\section*{Virtual nitrogen pressure of partly dissociated ammonia: InN growth at 850 K}

Partly dissociated ammonia sets a chemical potential of nitrogen at a solid surface. The pressure of ideal N$_2$ that would set the same potential is the \emph{virtual nitrogen pressure} $p_{\mathrm{eq}}$ of the gas. A nitride can grow from its metal when $p_{\mathrm{eq}}$ exceeds its decomposition pressure $p_{\mathrm d}$. In the model below, both pressures and their errors follow from readings of gas composition at known total pressure.

\subsection*{Premises and conventions}

Chemical potentials are molar, $R$ is the gas constant, and the standard pressure is $p_0=100$ kPa. Our results hold under four premises.

\begin{enumerate}
\item The feed is pure NH$_3$. Upstream of the sample a fraction $\alpha$ of it, with $0<\alpha<1$, has dissociated by
\begin{equation}
\mathrm{NH_3}=\tfrac12\,\mathrm{N_2}+\tfrac32\,\mathrm{H_2}.
\label{eq:reaction}
\end{equation}
At the sample the mixture is an ideal gas of temperature $T$ and total pressure $P$, so that each species has $\mu_j=\mu_j^\circ+RT\ln(p_j/p_0)$.
\item At the sample, reaction \eqref{eq:reaction} is kinetically frozen: N$_2$ neither forms nor reacts there. The gas flow is taken to be large enough that the sample leaves the gas composition unchanged.
\item The exchange $\mathrm{NH_3}=\mathrm{N(surface)}+\tfrac32\,\mathrm{H_2}$ is at equilibrium and fixes the chemical potential $\mu_{\mathrm N}$ of nitrogen at the surface.
\item The sample is a model system of two condensed phases, pure indium and stoichiometric InN, whose chemical potentials do not depend on pressure.
\end{enumerate}

The equilibrium constant $K$ of reaction \eqref{eq:reaction} and the standard Gibbs energy of formation $\Delta G_{\mathrm f}$ of the nitride are defined by
\begin{equation}
RT\ln K=\mu^\circ_{\mathrm{NH_3}}-\tfrac12\mu^\circ_{\mathrm{N_2}}-\tfrac32\mu^\circ_{\mathrm{H_2}},
\qquad
\Delta G_{\mathrm f}=\mu_{\mathrm{InN}}-\mu_{\mathrm{In}}-\tfrac12\mu^\circ_{\mathrm{N_2}}.
\label{eq:defs}
\end{equation}
The unknowns of the inverse problem are $K$, $\Delta G_{\mathrm f}$ and the dissociated fraction $\alpha_{\mathrm g}$ during growth.

\subsection*{The forward model}

Premise 3 gives $\mu_{\mathrm N}$, and we define $p_{\mathrm{eq}}$ by writing that potential as half the potential of ideal N$_2$:
\begin{equation}
\mu_{\mathrm N}=\mu_{\mathrm{NH_3}}-\tfrac32\mu_{\mathrm{H_2}}
=\tfrac12\mu^\circ_{\mathrm{N_2}}+\tfrac12RT\ln\frac{p_{\mathrm{eq}}}{p_0}.
\label{eq:muN}
\end{equation}
By this definition $p_{\mathrm{eq}}$ is a fugacity, a measure of chemical potential that is not bounded by $P$. Inserting the ideal-gas potentials and the definition of $K$ gives
\begin{equation}
\frac{p_{\mathrm{eq}}}{p_0}=K^2\,\frac{(p_{\mathrm{NH_3}}/p_0)^2}{(p_{\mathrm{H_2}}/p_0)^3}.
\label{eq:general}
\end{equation}
One mole of feed becomes $1-\alpha$ moles of NH$_3$, $\alpha/2$ moles of N$_2$ and $3\alpha/2$ moles of H$_2$, which is $1+\alpha$ moles in all. The partial pressures are therefore
\begin{equation}
p_{\mathrm{NH_3}}=\frac{1-\alpha}{1+\alpha}\,P,\qquad
p_{\mathrm{N_2}}=\frac{\alpha}{2(1+\alpha)}\,P,\qquad
p_{\mathrm{H_2}}=\frac{3\alpha}{2(1+\alpha)}\,P.
\label{eq:partial}
\end{equation}
With these, Eq.~\eqref{eq:general} becomes the virtual pressure of partly dissociated ammonia,
\begin{equation}
\boxed{\;\frac{p_{\mathrm{eq}}}{p_0}=K^2\,\phi(\alpha)\,\frac{p_0}{P},
\qquad
\phi(\alpha)=\frac{(1-\alpha)^2(1+\alpha)}{(27/8)\,\alpha^3}\;}
\label{eq:peq}
\end{equation}
At fixed $\alpha$ the virtual pressure is inversely proportional to $P$. Its dependence on $\alpha$ has the logarithmic slope
\begin{equation}
\frac{d\ln\phi}{d\ln\alpha}=-\frac{2\alpha}{1-\alpha}+\frac{\alpha}{1+\alpha}-3=-\frac{3+\alpha}{1-\alpha^2}.
\label{eq:slope}
\end{equation}
The slope is negative, so $\phi$ falls monotonically from infinity to zero as $\alpha$ goes from 0 to 1.

The ratio of the virtual to the actual nitrogen pressure is
\begin{equation}
\frac{p_{\mathrm{eq}}}{p_{\mathrm{N_2}}}=\left[\frac{4Kp_0}{3\sqrt3\,P}\,\frac{1-\alpha^2}{\alpha^2}\right]^2.
\label{eq:ratio}
\end{equation}
The Gibbs energy of the gas per mole of feed changes with $\alpha$ at the rate $\tfrac12\mu_{\mathrm{N_2}}-\mu_{\mathrm N}=-\tfrac12RT\ln(p_{\mathrm{eq}}/p_{\mathrm{N_2}})$. A gas in which reaction \eqref{eq:reaction} is allowed to reach equilibrium thus has $p_{\mathrm{eq}}=p_{\mathrm{N_2}}$, and a gas frozen at any smaller $\alpha$ has $p_{\mathrm{eq}}>p_{\mathrm{N_2}}$.

For the solid we define the driving force $\Delta\mu=\mu_{\mathrm{In}}+\mu_{\mathrm N}-\mu_{\mathrm{InN}}$, which is positive when turning indium into nitride lowers the Gibbs energy. Equations \eqref{eq:defs} and \eqref{eq:muN} give
\begin{equation}
\Delta\mu=\tfrac12RT\ln\frac{p_{\mathrm{eq}}}{p_{\mathrm d}},
\qquad
\Delta G_{\mathrm f}=\tfrac12RT\ln\frac{p_{\mathrm d}}{p_0},
\label{eq:drive}
\end{equation}
where the second relation defines $p_{\mathrm d}$, also as a fugacity. Because $\phi$ is monotonic and takes every positive value, each total pressure has one threshold value of $\alpha$ at which $p_{\mathrm{eq}}=p_{\mathrm d}$ and the two phases coexist.

\subsection*{The data}

The readings below were made for this exercise and are rounded as data are. Whatever we infer from them belongs to the model system and is no measured property of ammonia or InN. All refer to $T=850$ K. Temperatures and total pressures are treated as free of error, and every quoted error is one standard deviation.

\paragraph{Equilibrium run.} The feed is brought to full equilibrium over a catalyst at $P_{\mathrm e}=100$ kPa. The remaining mole fraction of ammonia is $y=(610\pm20)$ ppm, and we call its error $\sigma_y$.

\paragraph{Growth run.} At $P_{\mathrm g}=30$ kPa the mole fraction of hydrogen at the sample is $x_{\mathrm g}=0.0714$, with a random error $\sigma_{\mathrm g}=0.0010$.

\paragraph{Threshold runs.} At each of four pressures the upstream dissociation is adjusted until a sample holding both indium and InN neither gains nor loses nitrogen. The hydrogen mole fraction $x_i$ is then read, with a random error $\sigma_x=0.003$.

\begin{center}
\begin{tabular}{ccc}
\hline
Run $i$ & $P_i$ (kPa) & $x_i$\\
\hline
1 & 10 & 0.412\\
2 & 20 & 0.365\\
3 & 50 & 0.295\\
4 & 100 & 0.253\\
\hline
\end{tabular}
\end{center}

All five hydrogen readings come from one analyser, which multiplies them by a common unknown factor $1+\varepsilon$. The gain error $\varepsilon$ has the standard deviation $\sigma_\varepsilon=0.01$. We take $\varepsilon$, the error of $y$ and the five random errors to be mutually independent, each with mean zero.

\subsection*{Inverting the readings}

\paragraph{The equilibrium constant.} In the equilibrium run, Eq.~\eqref{eq:partial} gives $\alpha=(1-y)/(1+y)$, so that $\alpha^2/(1-\alpha^2)=(1-y)^2/(4y)$. Setting the ratio \eqref{eq:ratio} equal to one yields
\begin{equation}
K=\frac{3\sqrt3}{16}\,\frac{(1-y)^2}{y}\,\frac{P_{\mathrm e}}{p_0}=532.
\label{eq:K}
\end{equation}

\paragraph{The dissociated fraction.} The hydrogen mole fraction is $x=3\alpha/[2(1+\alpha)]$, and hence
\begin{equation}
\alpha=\frac{2x}{3-2x},\qquad \phi=\frac{(1-4x/3)^2}{x^3}.
\label{eq:alpha}
\end{equation}
The growth run has $\alpha_{\mathrm g}=0.0500$. Equation \eqref{eq:peq} then gives $p_{\mathrm{eq}}/p_0=2.12 \times 10^{9}$, while the N$_2$ actually present has $p_{\mathrm{N_2}}/p_0=0.00714$.

\paragraph{The decomposition pressure.} For each run with a hydrogen reading we form
\begin{equation}
u=\ln\left[\phi(\alpha)\,\frac{p_0}{P}\right],
\qquad\text{so that}\qquad
\ln\frac{p_{\mathrm{eq}}}{p_0}=2\ln K+u.
\label{eq:u}
\end{equation}
The value of $u$ is computed without $K$. At a threshold $p_{\mathrm{eq}}=p_{\mathrm d}$, so the model requires the four $u_i$ to be estimates of one constant,
\begin{equation}
q=\ln\frac{p_{\mathrm d}}{p_0}-2\ln K.
\label{eq:q}
\end{equation}
Subtracting Eq.~\eqref{eq:q} from Eq.~\eqref{eq:u} for the growth run gives
\begin{equation}
\Delta\mu=\tfrac12RT\,(u_{\mathrm g}-q).
\label{eq:dmu}
\end{equation}
The driving force is therefore independent of the equilibrium run and of its error.

\subsection*{How the errors carry through}

\paragraph{One reading.} We work to first order in the errors and write $\delta$ for an inferred or read value minus the true one. Differentiating Eq.~\eqref{eq:K} gives the error of $\ln K$ and its standard deviation $s_K$:
\begin{equation}
\delta\ln K=-\frac{1+y}{1-y}\,\frac{\delta y}{y},
\qquad
s_K=\frac{1+y}{1-y}\,\frac{\sigma_y}{y}=0.0328.
\label{eq:sK}
\end{equation}
A hydrogen reading with random error $e$ has $\delta x/x=e/x+\varepsilon$. Equation \eqref{eq:alpha} gives $d\ln\alpha/d\ln x=1+\alpha$, and the chain rule with Eq.~\eqref{eq:slope} gives
\begin{equation}
\frac{\delta\alpha}{\alpha}=(1+\alpha)\left(\frac ex+\varepsilon\right),
\qquad
\delta u=-S\left(\frac ex+\varepsilon\right),
\qquad
S=\frac{3+\alpha}{1-\alpha}.
\label{eq:du}
\end{equation}
Since $S=3+4\alpha/(1-\alpha)$, a relative error in the hydrogen fraction is amplified more than threefold in the virtual pressure. The random part of $\delta u$ has the standard deviation $s_i=S_i\sigma_x/x_i$ in a threshold run and $s_{\mathrm g}=S_{\mathrm g}\sigma_{\mathrm g}/x_{\mathrm g}$ in the growth run. For the latter, $S_{\mathrm g}=3.21$ and $s_{\mathrm g}=0.0450$. The threshold runs give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
Run $i$ & $\alpha_i$ & $u_i$ & $S_i$ & $s_i$\\
\hline
1 & 0.379 & 3.369 & 5.44 & 0.040\\
2 & 0.322 & 3.299 & 4.90 & 0.040\\
3 & 0.245 & 3.356 & 4.30 & 0.044\\
4 & 0.203 & 3.300 & 4.02 & 0.048\\
\hline
\end{tabular}
\end{center}

\paragraph{Combining the thresholds.} We estimate $q$ by minimising $\chi^2=\sum_iw_i(u_i-q)^2$ with the weights $w_i=1/s_i^2$. With $W=\sum_iw_i$ the minimum lies at
\begin{equation}
\hat q=\frac1W\sum_iw_iu_i=3.333.
\label{eq:qhat}
\end{equation}
By Eq.~\eqref{eq:du} the error of this estimate is
\begin{equation}
\delta\hat q=-\frac1W\sum_iw_iS_i\frac{e_i}{x_i}-\bar S\varepsilon,
\qquad
\bar S=\frac1W\sum_iw_iS_i=4.74.
\label{eq:dq}
\end{equation}
The first term has the variance $\sum_iw_i^2s_i^2/W^2=1/W$. The gain error is common to all runs and does not average out, so the standard deviation of $\hat q$ is $\sigma_q=(1/W+\bar S^2\sigma_\varepsilon^2)^{1/2}=0.052$.

\paragraph{Checking the model.} The random errors contribute $\sum_iw_is_i^2-W\cdot(1/W)=3$ to the expected minimum of $\chi^2$. The gain error adds $-(S_i-\bar S)\varepsilon$ to each residual $u_i-\hat q$, so that
\begin{equation}
\langle\chi^2_{\min}\rangle=3+\sigma_\varepsilon^2\sum_iw_i(S_i-\bar S)^2=3.07.
\label{eq:chi}
\end{equation}
The data give $\chi^2_{\min}=2.26$, which is below this expectation, so the stated errors account for the scatter. The largest and smallest virtual pressures at the four thresholds differ by a factor of 1.07. The actual nitrogen pressure $p_{\mathrm{N_2}}=Px/3$ rises by a factor of 6.14 from run 1 to run 4, so a fixed value of $p_{\mathrm{N_2}}$ does not describe the thresholds.

\paragraph{The two pressures and their ratio.} Equations \eqref{eq:u} and \eqref{eq:q} give $\delta\ln p_{\mathrm{eq}}=2\,\delta\ln K+\delta u_{\mathrm g}$ for the growth run and $\delta\ln p_{\mathrm d}=2\,\delta\ln K+\delta\hat q$. Adding the variances of the independent sources, we find
\begin{equation}
\begin{aligned}
\operatorname{var}\ln p_{\mathrm{eq}}&=4s_K^2+s_{\mathrm g}^2+S_{\mathrm g}^2\sigma_\varepsilon^2,\\
\operatorname{var}\ln p_{\mathrm d}&=4s_K^2+1/W+\bar S^2\sigma_\varepsilon^2,\\
\operatorname{cov}(\ln p_{\mathrm{eq}},\ln p_{\mathrm d})&=4s_K^2+S_{\mathrm g}\bar S\sigma_\varepsilon^2.
\end{aligned}
\label{eq:cov}
\end{equation}
The shared sources give a correlation coefficient of 0.81. The variance of the difference of the two logarithms is the sum of their variances minus twice the covariance:
\begin{equation}
\operatorname{var}\ln\frac{p_{\mathrm{eq}}}{p_{\mathrm d}}=s_{\mathrm g}^2+\frac1W+(\bar S-S_{\mathrm g})^2\sigma_\varepsilon^2.
\label{eq:varratio}
\end{equation}
The error of $K$ has cancelled, and the gain error enters through the difference of two sensitivities. The table lists the standard deviation from each source, and the entries of a column add in quadrature.

\begin{center}
\begin{tabular}{lccc}
\hline
Source & $\ln p_{\mathrm{eq}}$ & $\ln p_{\mathrm d}$ & $\ln(p_{\mathrm{eq}}/p_{\mathrm d})$\\
\hline
Ammonia reading & 0.066 & 0.066 & 0\\
Growth reading & 0.045 & 0 & 0.045\\
Threshold readings & 0 & 0.021 & 0.021\\
Analyser gain & 0.032 & 0.047 & 0.015\\
\hline
Total & 0.086 & 0.084 & 0.052\\
\hline
\end{tabular}
\end{center}

To test the linearisation in the gain, we multiply all five hydrogen readings by $1+\sigma_\varepsilon$ and repeat the inversion with the weights held fixed. This shifts $\ln(p_{\mathrm{eq}}/p_{\mathrm d})$ by 0.0153, against the first-order value $(\bar S-S_{\mathrm g})\sigma_\varepsilon=0.0153$.

\subsection*{Results and consequences}

By Eq.~\eqref{eq:drive}, the errors of $\Delta G_{\mathrm f}$ and $\Delta\mu$ are $RT/2$ times the totals for $\ln p_{\mathrm d}$ and $\ln(p_{\mathrm{eq}}/p_{\mathrm d})$. The three parameters of the model at 850 K are
\begin{equation}
\begin{aligned}
K&=532\pm17,\\
\alpha_{\mathrm g}&=(5.00\pm0.09)\,\%,\\
\Delta G_{\mathrm f}&=(56.1\pm0.3)\ \mathrm{kJ/mol}.
\end{aligned}
\label{eq:results}
\end{equation}
The decomposition pressure is $p_{\mathrm d}/p_0=7.92 \times 10^{6}$. It exceeds the total pressure of the growth run, so pure N$_2$ at that pressure could not hold the model nitride stable against indium. The virtual pressure of the growth gas exceeds $p_{\mathrm d}$ by a factor of 268, and the driving force for growth is
\begin{equation}
\Delta\mu=(19.75\pm0.18)\ \mathrm{kJ/mol}.
\label{eq:final}
\end{equation}
Treating the two pressures as independent would omit the covariance and overstate this error by a factor of 2.3.

At the growth pressure the driving force stays positive up to the fraction $\alpha_{\mathrm c}$ that solves $\phi(\alpha_{\mathrm c})=(P_{\mathrm g}/p_0)\exp\hat q$. Equation \eqref{eq:slope} carries the error of $\hat q$ into this root:
\begin{equation}
\delta\alpha_{\mathrm c}=-\frac{\alpha_{\mathrm c}(1-\alpha_{\mathrm c}^2)}{3+\alpha_{\mathrm c}}\,\delta\hat q,
\qquad
\alpha_{\mathrm c}=(28.5\pm0.4)\,\%.
\label{eq:ac}
\end{equation}
Beyond $\alpha_{\mathrm c}$ the hydrogen in the gas reduces the model nitride to indium and ammonia.

The dissociated fraction $\alpha$ is varied in the figure, which shows the virtual pressure of Eq.~\eqref{eq:peq} at 850 K for the total pressures $P_1=10$ kPa, $P_{\mathrm g}=30$ kPa and $P_4=100$ kPa. The four threshold runs lie at different $\alpha$ but at nearly the same level, $p_{\mathrm d}$, and a higher total pressure moves the threshold to smaller $\alpha$. The curve for the growth pressure stands a factor of 268 above that level at $\alpha_{\mathrm g}$ and falls through it at $\alpha_{\mathrm c}$, where the driving force changes sign.

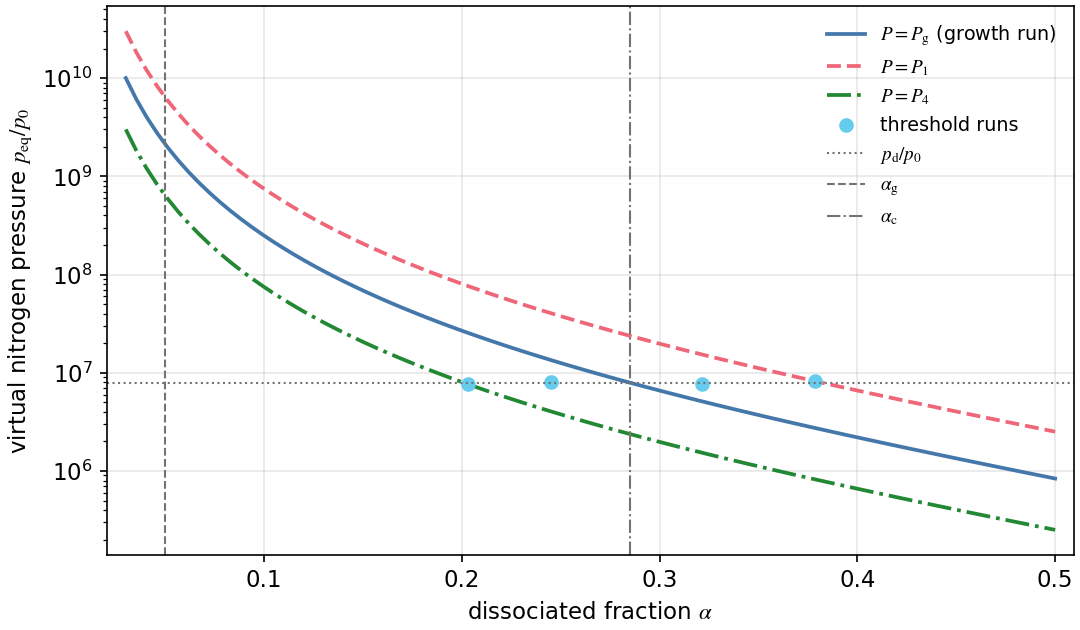

The ammonia reading is the largest source of error in each of the two pressures, whereas the growth reading is the largest in the driving force. Taking the set of threshold runs $m$ times with the same analyser divides $1/W$ by $m$ and leaves the other terms of Eq.~\eqref{eq:cov} unchanged. With the weighted mean $\hat q$ of Eq.~\eqref{eq:qhat}, such repetition can lower the error of $\ln p_{\mathrm d}$ from 0.084 to no less than 0.081.